# The normalisation setting in LS–jj recoupling

For two equivalent p electrons, the levels of given $J$ can be found in a small LS basis. The Coulomb energies are diagonal there, and the spin-orbit energies are carried over from jj coupling:

$$H_J=\operatorname{diag}(E_{LS})+A\,\operatorname{diag}(e_{j_1}+e_{j_2})\,A^{\mathsf T},\qquad A=NT .$$

Here $T$ is the recoupling coefficient for labelled electrons, $e_j$ the spin-orbit energy of a subshell, and $N$ a factor set separately for each pair $(j_1,j_2)$. The figure applies two settings to a model p² configuration with spin-orbit constant $\zeta$ and Slater integral $F^2$. The points come from diagonalising the same Hamiltonian in all 15 determinants, where no recoupling is needed.

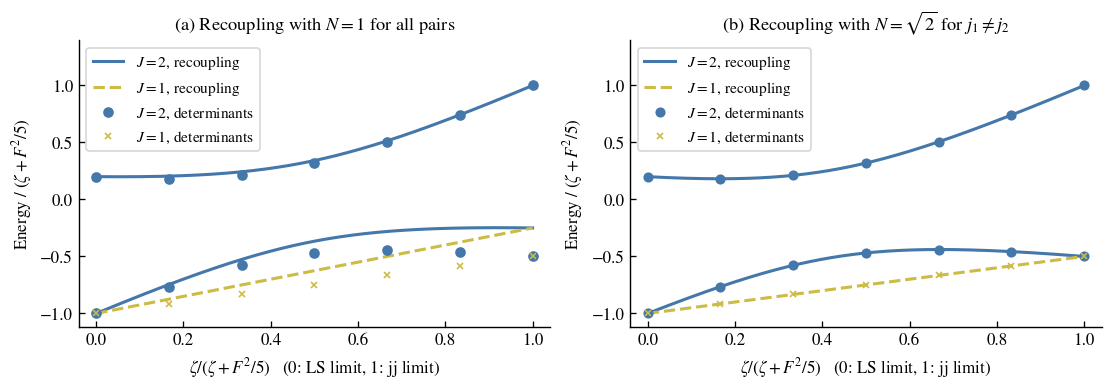

Start at the right edge of panel (a), where only spin-orbit energy remains. The dashed curve and the lower solid curve meet at one height, their points at another. Since $A$ enters $H_J$ twice, the ratio of the points' height to the curves' is the square of the missing factor in $N$.

Its origin is exchange. An LS state of equivalent electrons is already antisymmetric, so when the $(3/2,1/2)$ product is antisymmetrised, the exchanged term contributes as much to the overlap as the direct one. After normalisation, $T$ becomes $(T+T)/\sqrt2=\sqrt2\,T$. For $j_1=j_2$ the allowed coupled product is antisymmetric as it stands, and $N=1$ is correct.

Away from the edge, the error follows a sum rule. The pair $(3/2,1/2)$ has energy $-\zeta/2$, and its column of $T$ has squared length $1/2$ for both $J=1$ and $J=2$. It therefore contributes

$$-\frac{N^2\zeta}{4}\,|p\rangle\langle p|,$$

where $|p\rangle$ is the normalised pair state. Setting $N=1$ instead of $\sqrt2$ omits $-\zeta/4$ times this projector. No level can fall as a result, and for each $J$ the upward displacements add up to $\zeta/4$.

At the middle of the axis, $\zeta/4$ is 0.125 in the plotted units. The single $J=1$ level takes all of it. The two $J=2$ levels must share it: the lower solid curve lies about 0.10 above its point, and the remainder appears as the small gap on the upper curve. Each share, divided by 0.125, is the weight of $|p\rangle$ in that level, averaged as $N^2$ goes from 1 to 2. The lower level is thus about four-fifths $(3/2,1/2)$ in this average.

The same rule shows where a test of the code is blind. Follow the upper solid curve to its two ends in both panels. On the left the spin-orbit term vanishes; on the right the level is pure $(3/2,3/2)$, orthogonal to $|p\rangle$. Neither end responds to the setting. The $J=1$ level responds at every nonzero $\zeta$, and makes the sharper test.